SPIN-ORBIT SHIFTS OF THE ENERGY DENOMINATORS IN THE CONDUCTION-BAND SPLITTING AT K
Examination problem with solution key

PROBLEM

In a model of a WSe₂ monolayer, the conduction state c at K consists of the metal orbital d₀ = d_z² with weight w₀ and a chalcogen p part with Lz = −1 and weight wₚ, where w₀ + wₚ = 1. Both parts are even under the horizontal mirror. Two mirror-odd bands are kept: band "+" contains the metal orbital d₊₁ with weight w₊, and band "−" contains d₋₁ with weight w₋. Without spin-orbit coupling, band + lies a distance A below c and band − lies a distance B above c.

The splitting is Δ = E(c↑) − E(c↓) at K. The second-order formula for Δ uses the distances A and B of the spinless bands.

(a) Derive this formula and show where the assumption enters. [6 points]
(b) Drop the assumption and derive the first correction. [6 points]
(c) Derive the next order and the condition for the series to converge. [4 points]
(d) Evaluate the correction for a splitting of 37 meV. [5 points]
(e) Find how the correction changes the inferred metal coupling and the point where Δ changes sign. [4 points]

CONVENTIONS AND PREMISES

L and S are measured in units of ħ, and Sz = ±1/2 for ↑ and ↓. The energy of c without spin-orbit coupling is zero. The metal term is λ L·S with λ > 0. The chalcogen term has strength λ_X > 0 and acts within c alone; its matrix elements involving the odd bands are set to zero. All bands other than c, + and − are left out. The phases of the states are chosen so that the couplings are real and positive.

SOLUTION

(a) Second-order formula

The chalcogen part of c has Lz = −1. Its diagonal energy is therefore −p/2 for c↑ and +p/2 for c↓, with

p = wₚ λ_X.

This gives the first-order splitting −p. The metal part gives no first-order term, because Lz d₀ = 0.

For the metal, write

L·S = Lz Sz + (L₊S₋ + L₋S₊)/2.

With L₊|d₀⟩ = √6 |d₊₁⟩ and L₋|d₀⟩ = √6 |d₋₁⟩,

L·S |d₀↑⟩ = (√6/2) |d₊₁↓⟩,
L·S |d₀↓⟩ = (√6/2) |d₋₁↑⟩.

Hence c↑ couples to +↓ and c↓ couples to −↑. Including the orbital weights, the squared couplings are

V₊² = (3/2) λ² w₀ w₊,
V₋² = (3/2) λ² w₀ w₋.

Band + lies below c and pushes c↑ up by V₊²/A. Band − lies above c and pushes c↓ down by V₋²/B. Both shifts raise Δ:

Δ₂ = −p + (3/2) λ² w₀ (w₊/A + w₋/B).

The assumption enters in the denominators. A and B are distances between bands without spin-orbit coupling, although the same coupling that mixes the states also moves them. The denominators thus ignore the diagonal spin-orbit energies of both partners in each pair.

(b) First correction

The diagonal metal term does not vanish in the odd bands. The state d₊₁↓ has Lz Sz = (+1)(−1/2) = −1/2, and d₋₁↑ has Lz Sz = (−1)(+1/2) = −1/2. Both partner states therefore move down, by λw₊/2 and λw₋/2.

The two pairs are described by the matrices

H↑ in the basis (c↑, +↓):
[ −p/2     V₊ ]
[ V₊      −A − λw₊/2 ]

H↓ in the basis (c↓, −↑):
[ +p/2     V₋ ]
[ V₋      B − λw₋/2 ]

The diagonal distances are now A + a and B − b, where

a = (λw₊ − p)/2,
b = (λw₋ + p)/2.

In the first pair, +↓ moves down by λw₊/2 while c↑ moves down by p/2, so the distance changes by the difference of the two shifts. In the second pair, −↑ moves down while c↓ moves up, so the two shifts add and the distance shrinks.

Write E(c↑) = −p/2 + x and E(c↓) = p/2 − y. The two characteristic equations become

x(x + A + a) = V₊²,
y(y + B − b) = V₋².

The roots that vanish with the couplings are

x = √((A + a)²/4 + V₊²) − (A + a)/2,
y = √((B − b)²/4 + V₋²) − (B − b)/2,

and the full splitting of the model is

Δ = −p + x + y.

Count λ and λ_X as first order. Then a and b are of first order, and V₊² and V₋² are of second order. Through third order, x = V₊²/(A + a) and y = V₋²/(B − b). Expanding these denominators to first order in a and b gives the correction

δ₃ = V₋² b/B² − V₊² a/A²,

or, written out,

δ₃ = (3/4) λ² w₀ [ w₋(λw₋ + p)/B² − w₊(λw₊ − p)/A² ].

The first term is positive: −↑ comes closer to c↓ and pushes it further down. The second term is negative when λw₊ > p: +↓ then recedes from c↑ and pushes it up less.

(c) Next order and convergence

At fourth order, two effects contribute. The denominators supply the squares of a and b, and the quadratic equations supply the terms −V₊⁴/A³ and −V₋⁴/B³. Together,

δ₄ = V₊²(a² − V₊²)/A³ + V₋²(b² − V₋²)/B³.

The terms with V⁴ arise because x and y themselves enlarge the distance between the repelling levels.

For convergence, multiply both spin-orbit strengths by a factor s. The first square root becomes √((A + sa)²/4 + s²V₊²). Its argument vanishes at s = −(A/2)/(a/2 ± iV₊), whose modulus is (A/2)/√(a²/4 + V₊²). The series about s = 0 converges at s = 1 if this modulus exceeds 1. The same argument applies to the second root, so sufficient conditions are

a²/4 + V₊² < A²/4,
b²/4 + V₋² < B²/4.

(d) Size of the correction

The given splitting is Δ = 37 meV, with c↑ above c↓ at K. The remaining parameters are assumed values of the model:

λ_X = 0.2 eV
wₚ = 0.1, w₀ = 0.9
w₊ = 0.5, w₋ = 0.7
A = 3 eV, B = 1.5 eV

The sizes below are therefore results of the model.

The chalcogen term is −p = −20 meV. Setting Δ₂ equal to the given splitting fixes the metal coupling:

λ = √{ 2(Δ + p) / [3w₀(w₊/A + w₋/B)] } = 0.258 eV.

The second-order contributions are

V₊²/A = 15 meV,
V₋²/B = 42 meV.

The changes of distance are a = 54.5 meV and b = 100 meV. Inserting them gives

contribution of band −: V₋² b/B² = 2.81 meV,
contribution of band +: −V₊² a/A² = −0.273 meV,
first correction: δ₃ = 2.54 meV.

The first correction is 6.86 % of the given splitting. It is positive because the approach of −↑ to c↓ outweighs the retreat of +↓ from c↑.

Both convergence conditions of part (c) are met. The fourth-order term is δ₄ = −1.06 meV and has the opposite sign to δ₃. With λ held fixed, the full roots give

Δ = 38.3 meV,

which is 1.31 meV above the second-order value. The total change is smaller than δ₃ because the higher orders remove part of the first correction.

How far can the first correction be trusted when the splitting is larger or smaller? The plot shows δ₃, δ₃ + δ₄ and the complete change Δ − Δ₂ against the second-order splitting Δ₂, which sets λ at each point, with λ_X = 0.2 eV, A = 3 eV, B = 1.5 eV and the weights held at the values above. All three curves rise, but δ₃ increasingly overestimates the complete change, while δ₃ + δ₄ stays much closer to it.

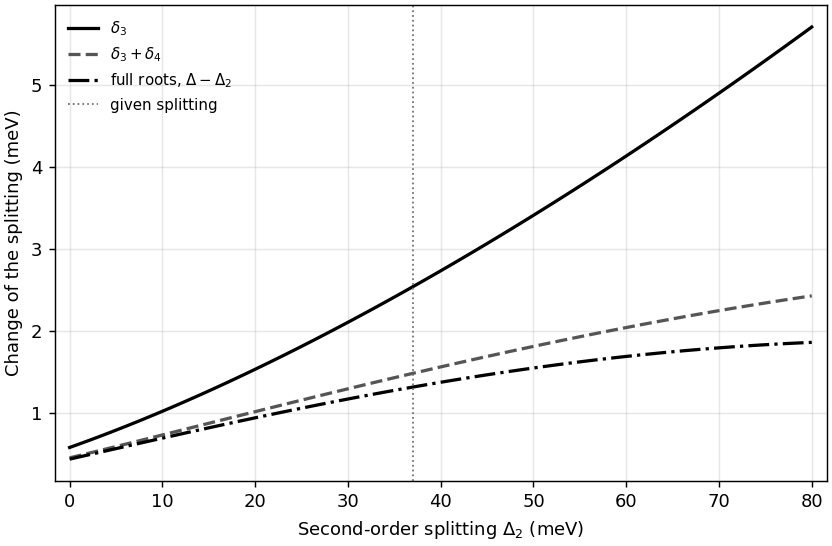

(e) Consequences for the coupling and for the sign

If the splitting is held at 37 meV, the correction must be absorbed by λ. Since Δ₂ + p is proportional to λ², a small change δλ alters Δ₂ by 2(Δ + p)δλ/λ. Cancelling δ₃ to first order requires

δλ/λ = −δ₃/[2(Δ + p)] = −2.23 %.

Solving the full equation Δ = −p + x + y for λ instead gives λ = 0.255 eV, a change of −1.13 %. The second-order formula thus overestimates the metal coupling in this model.

The competition between the chalcogen and metal terms also fixes the order of the spins. In second order, Δ₂ vanishes at

λ* = √{ 2p / [3w₀(w₊/A + w₋/B)] } = 0.153 eV.

In this order, the state c↑ is the lower one for λ < λ* and the upper one for λ > λ*.

With the full roots, the sign change moves to λ = 0.151 eV. Between this value and λ*, the second-order formula gives the wrong sign, because Δ₂ is negative there while the full splitting is positive.

At the opposite valley K′, time reversal exchanges ↑ and ↓. The splitting defined with the same spin axis changes sign there, and so does each of its corrections.

FINAL RESULT

Using spinless distances in the denominators omits

δ₃ = (3/4) λ² w₀ [ w₋(λw₋ + p)/B² − w₊(λw₊ − p)/A² ].

For the model with a splitting of 37 meV, this first correction is 2.54 meV, and the complete change from the full roots is 1.31 meV.